Contact and the k⁻⁴ tail from the T-matrix self-energy

Model and conventions

Fermions of mass m in two spin states σ = ↑, ↓ fill a volume V at temperature T > 0, with β = 1/(k_B T). Their total density is n = n↑ + n↓. Write ε_k = ħ²k²/(2m), ξ_kσ = ε_k − μ_σ and ∫_k = ∫d³k/(2π)³. The occupation of a momentum state is n_σ(k), with ∫_k n_σ(k) = n_σ. Sums and differences of momenta are vector sums and differences.

The Fermi and Bose functions are f(x) = 1/(exp(βx) + 1) and b(x) = 1/(exp(βx) − 1). The Matsubara energies ω and ν are odd and even multiples of π/β, respectively. The free propagator is G⁰_σ(k, iω) = 1/(iω − ξ_kσ), and we use the sums

(1/β) Σ_ω exp(iω0⁺)/(iω − x) = f(x),
(1/β) Σ_ν exp(iν0⁺)/(iν − x) = −b(x).   (1)

Opposite spins interact through a coupling g that is constant for relative momenta p < Λ. The scattering length a is defined by

1/g = m/(4πħ²a) − ∫_(p<Λ) m/(ħ²p²).   (2)

We let Λ → ∞ at fixed a, so that g → 0 from below.

Two premises hold throughout. First, the pair vertex Γ is the ladder of free propagators, and its self-energy Σ is inserted once: G = G⁰ + G⁰ΣG⁰. Second, the gas is in the normal state: the poles of Γ, if there are any, lie at real positive energies.

The contact is C = lim k⁴n_σ(k) for k → ∞. It is a density, of dimension length⁻⁴. At each "Predict", write down an answer before reading on.

Problem 1. Sum the ladder

Find Γ(q, z) for a pair of total momentum q and complex energy z, and remove the cutoff.

Predict: the coupling tends to zero. What keeps Γ finite?

Solution. Abbreviate ξ₁ = ξ_k↑, ξ₂ = ξ_(q−k)↓, f₁ = f(ξ₁) and f₂ = f(ξ₂). Between two rungs stands the pair propagator

χ(q, iν) = (1/β) Σ_ω ∫_k G⁰↑(k, iω) G⁰↓(q − k, iν − iω).

Partial fractions and (1) give, after iν is continued to z,

χ(q, z) = ∫_k (1 − f₁ − f₂)/(ξ₁ + ξ₂ − z).

The ladder Γ = g − gχg + gχgχg − … sums to 1/Γ = 1/g + χ.

With the relative momentum p = k − q/2, we have ξ₁ + ξ₂ = ħ²p²/m + E_th. Here E_th = ħ²q²/(4m) − μ↑ − μ↓ is the threshold of the two-particle continuum. Define κ = √[m(E_th − z)]/ħ with Re κ > 0. The part of χ without Fermi functions diverges with Λ, and the integral in (2) cancels the divergence:

∫_p [1/(p² + κ²) − 1/p²] = −κ/(4π).

This cancellation leaves the finite vertex

1/Γ(q, z) = [m/(4πħ²)] (1/a − κ) − ∫_k (f₁ + f₂)/(ξ₁ + ξ₂ − z).   (3)

Problem 2. Find the occupied weight of the vertex

Define the integrated occupied pair vertex

W = −(1/β) Σ_ν ∫_q exp(iν0⁺) [Γ(q, iν) − g].   (4)

Express it through the spectral function A(q, E) = −Im Γ(q, E + i0)/π, and find which q and E contribute.

Predict: which distribution function fills the states of a pair?

Solution. At finite Λ the vertex is analytic off the real axis and tends to g for large |z|. Therefore

Γ(q, z) = g + ∫dE A(q, E)/(z − E).

The second sum in (1) then supplies the Bose function:

W = ∫_q ∫dE A(q, E) b(E).   (5)

Above threshold, Im Γ = −|Γ|² Im χ, so

A(q, E) = |Γ|² ∫_k (1 − f₁ − f₂) δ(E − ξ₁ − ξ₂).

Use the identity (1 − f₁ − f₂) b(ξ₁ + ξ₂) = f₁f₂ and put k′ = q − k. The continuum contributes

W_cont = ∫_k ∫_k′ f(ξ_k↑) f(ξ_k′↓) |Γ(k + k′, ξ_k↑ + ξ_k′↓ + i0)|².   (6)

Below threshold, κ is real and positive, and the last term of (3), with its sign, is negative. A pole therefore requires κ < 1/a. For a < 0 there is none. For a > 0 a pole lies at most E_b = ħ²/(ma²) below threshold.

In both cases A vanishes for E < E_th − E_b. Since E_th grows as q², the factor b(E) cuts off the weight Ab exponentially at large q as well as at large E.

Problem 3. Close the ladder into a self-energy

An ↑ particle scatters from the ↓ particles, which gives

Σ↑(k, iω) = (1/β) Σ_ν ∫_q Γ(q, iν) G⁰↓(q − k, iν − iω).

Carry out the sum over ν.

Predict: for large k, does the occupied pair weight produce poles near +ε_k or near −ε_k?

Solution. The constant g in Γ gives the Hartree term g∫_k′ f(ξ_k′↓), which vanishes as Λ → ∞. For the spectral part, use partial fractions, (1) and b(iω + ξ₂) = −f₂:

(1/β) Σ_ν 1/[(iν − E)(iν − iω − ξ₂)] = [b(E) + f₂]/(iω + ξ₂ − E).

Hence

Σ↑(k, iω) = ∫_q ∫dE A(q, E) [b(E) + f₂]/(iω + ξ₂ − E).   (7)

The poles lie at iω = x, where x = E − ξ₂. In the term with b(E), Problem 2 confines q and E, so x = −ε_k to leading order at large k. These poles lie far below the chemical potential, and their total residue is W.

Problem 4. Extract the tail

Find n↑(k) for k → ∞.

Predict: the poles just found are a distance 2ε_k from the pole of G⁰, and Σ stands between two factors G⁰. What power of k results?

Solution. Summing G = G⁰ + G⁰ΣG⁰ over ω gives

n↑(k) = f₁ + ∫_q ∫dE A(q, E) [b(E) + f₂] K,

K = (1/β) Σ_ω 1/[(iω − ξ₁)²(iω − x)] = [f(x) − f₁ − (x − ξ₁) f′(ξ₁)]/(x − ξ₁)²,

where f′ is the derivative of f.

At large k, both f₁ and f′(ξ₁) are exponentially small in βξ₁. The kernel K is finite at x = ξ₁ and is exponentially small for x near or above ξ₁, so we omit that region. In the remaining region K reduces to f(x)/(x − ξ₁)². The identity

[b(E) + f₂] f(E − ξ₂) = b(E)(1 − f₂)

then gives, up to exponentially small terms,

n↑(k) = ∫_q ∫dE A(q, E) b(E) (1 − f₂)/(ξ₁ + ξ₂ − E)².   (8)

The weight Ab confines q and E. Thus f₂ → 0 as k → ∞, and the denominator approaches (2ε_k)² = ħ⁴k⁴/m². What remains of the integral is (5):

n↑(k) → C/k⁴,   C = (m/ħ²)² W.   (9)

Exchanging ↑ and ↓ leaves Γ and W unchanged. Both spin states therefore have the same C, even when their densities differ.

Problem 5. Connect the tail to the energy

Closing a ladder of j rungs on itself, with the weight (−1)^(j+1)/j, and summing over j gives the grand potential of this approximation:

Ω = Ω₀ + (V/β) Σ_ν ∫_q exp(iν0⁺) ln(1 + gχ),

where Ω₀ belongs to the free gas. Find the derivative of the internal energy U with respect to −1/a.

Predict: which function appears when the logarithm is differentiated with respect to 1/g?

Solution. At fixed T and μ_σ, χ does not depend on g, and

∂ ln(1 + gχ)/∂(1/g) = 1/(1/g + χ) − g = Γ − g.

Comparison with (4) shows that ∂Ω/∂(1/g) = −VW. From (2), ∂(1/g)/∂(−1/a) = −m/(4πħ²). Hence ∂Ω/∂(−1/a) = mVW/(4πħ²).

By the Legendre transformation between Ω and U, this equals the derivative of U at fixed entropy, volume and particle numbers. Inserting (9) gives

dU/d(−1/a) = ħ²CV/(4πm).   (10)

The same constant fixes the tail and the response of the energy to the scattering length.

Problem 6. Take the dilute limit

Let a → 0 from below at fixed T and μ_σ, so that |a|k ≪ 1 for the thermally occupied momenta. Find C and the energy shift.

Predict: the shift is of first order in a. Of which order is C?

Solution. For a < 0 there is no pole, so W = W_cont. The term 1/a dominates (3), and Γ → 4πħ²a/m. The two integrals in (6) then separate, and to leading order they give n↑ and n↓. By (9),

C = 16π²a² n↑n↓.   (11)

The contact is of second order. Since d/d(−1/a) = a² d/da, equation (10) becomes dU/da = 4πħ²Vn↑n↓/m. Let U₀ be the energy of the free gas with the same entropy, volume and particle numbers. Integrating from a = 0 with these held fixed gives the first-order shift

(U − U₀)/V = (4πħ²a/m) n↑n↓.

Problem 7. Take the deep dimer limit

Now let a > 0 and μ↑ = μ↓ = μ. Let βE_b → ∞ at a fixed value of y = exp[β(2μ + E_b)], with y < 1. Find n_σ(k) and C, and check (10).

Predict: is C still proportional to the square of the density?

Solution. Since exp(βμ) = √y exp(−βE_b/2) tends to zero, so do the Fermi functions in (3), (6) and (8). The vertex becomes

Γ = (4πħ²/m)/(1/a − κ).

It has a pole at κ = 1/a, that is, at

E_q = ħ²q²/(4m) − 2μ − E_b.

This is a dimer of mass 2m, binding energy E_b and fugacity y. The condition y < 1 keeps E_q positive, as the normal state requires.

From dκ/dz = −m/(2ħ²κ), the slope of 1/Γ at the pole is m²a/(8πħ⁴). The pole therefore contributes

A(q, E) = Z δ(E − E_q),   Z = 8πħ⁴/(m²a).

With the dimer density n_d = ∫_q b(E_q), equation (5) gives W = Zn_d.

To relate n_d to n, return to (8). It now holds at every k, because f₁ tends to zero at every k and the denominator stays away from zero:

ξ₁ + ξ₂ − E_q = (ħ²/m)(|k − q/2|² + 1/a²).

Consequently

n_σ(k) = ∫_q b(E_q) P(|k − q/2|),   P(p) = 8πa³/(1 + p²a²)².   (12)

The function P is normalised. With s = pa,

∫_p P(p) = (4/π) ∫₀^∞ s² ds/(1 + s²)² = 1.

Integrating (12) over k thus gives n_σ = n_d, or n_d = n/2. Equation (9) yields

C = (m/ħ²)² Z n_d = 8πn_d/a = 4πn/a.   (13)

The contact is linear in the density, since each dimer contributes 8π/a to CV.

For the check, write U as −(nV/2)ħ²/(ma²) plus the kinetic energy of an ideal Bose gas of dimers. At fixed entropy, volume and particle number, the kinetic part does not depend on a. So dU/d(−1/a) = ħ²nV/(ma), which is (10) with C = 4πn/a.

Problem 8. Apply the result to a gas of deep dimers

A model gas has m = 6 amu, n = 10¹² cm⁻³, T = 10⁻⁶ K and an assumed scattering length a = 50 nm. Check that it is in the deep dimer regime, find C, and follow k⁴n_σ(k)/C as k grows.

Predict: is the limit approached from above or from below?

Solution. The binding energy is E_b/k_B = 3.23 × 10⁻⁵ K, so βE_b = 32.3. The thermal wavelength of a dimer is λ = √(πħ²β/m) = 504 nm.

With the polylogarithm Li_s(y) = Σ_(j≥1) y^j/j^s, the dimer density obeys n_d λ³ = Li_(3/2)(y). Setting n_d = n/2 gives n_d λ³ = 0.0640 and y = 0.0626, which is below 1.

Since f(ξ) < exp(−βξ), the density of unbound atoms per spin, ∫_k f(ξ_kσ), is below n_f = exp(βμ)/(2^(3/2)λ³). Here n_f/n_d = 1.31 × 10⁻⁷, so the atoms are bound to this accuracy. Equation (13) gives the model's contact,

C = 4πn/a = 2.51 × 10¹⁸ cm⁻⁴.

On the continuum κ is imaginary, so the vertex of Problem 7 obeys |Γ| ≤ 4πħ²a/m. By (6), the continuum adds at most 16π²a²n_f² to the contact, a fraction 6.8 × 10⁻¹⁸ of C.

Averaging (12) over the direction of q gives

k⁴n_σ(k)/C = ⟨ k⁴/[(k² + q²/4 + 1/a²)² − k²q²] ⟩,   (14)

where ⟨…⟩ is the average over q with the weight b(E_q)/n_d. Expanding in 1/k² gives

k⁴n_σ(k)/C = 1 − D/(ka)² + O(k⁻⁴),   D = 2 − a²⟨q²⟩/2.   (15)

The Bose integrals give ⟨q²⟩ = [6m/(βħ²)] Li_(5/2)(y)/Li_(3/2)(y), and so D = 1.91. Numerical integration of (14) compares with the first two terms of (15) as follows.

ka = 2: 0.6471 from (14), 0.5229 from (15)
ka = 5: 0.9276 from (14), 0.9237 from (15)
ka = 10: 0.9812 from (14), 0.9809 from (15)
ka = 30: 0.9979 from (14), 0.9979 from (15)

Because D is positive, k⁴n_σ(k) approaches its limit from below. The thermal motion of the dimers lowers D from 2, but it leaves the limit unchanged: for ka ≫ 1, each spin state has the tail n_σ(k) → 4πn/(ak⁴).

A steady rise toward the plateau at 1 marks the onset of the tail when k⁴n_σ(k)/C is plotted against ka for this gas, with βE_b = 32.3 and y = 0.0626. The first two terms of (15), with D = 1.91, fall well below the full average (14) at the smallest ka shown. By ka = 5 the gap has shrunk to 0.0039, and beyond that the two curves approach the limit together.

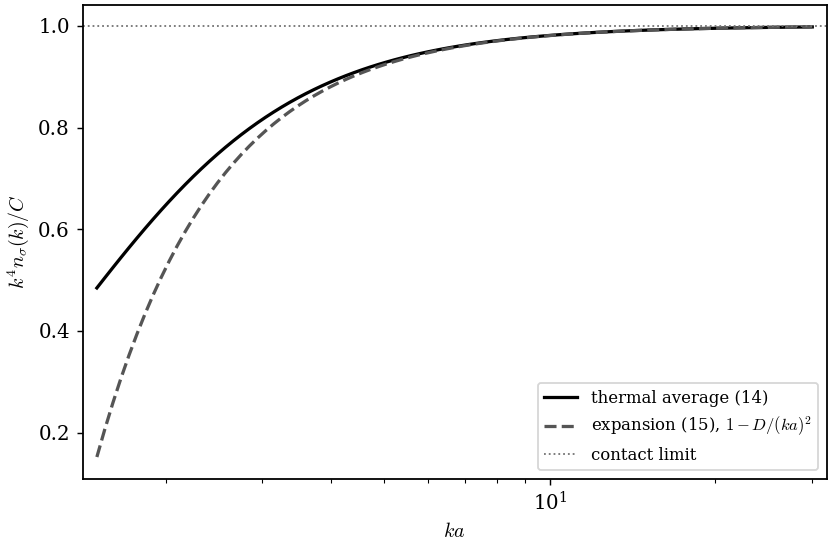

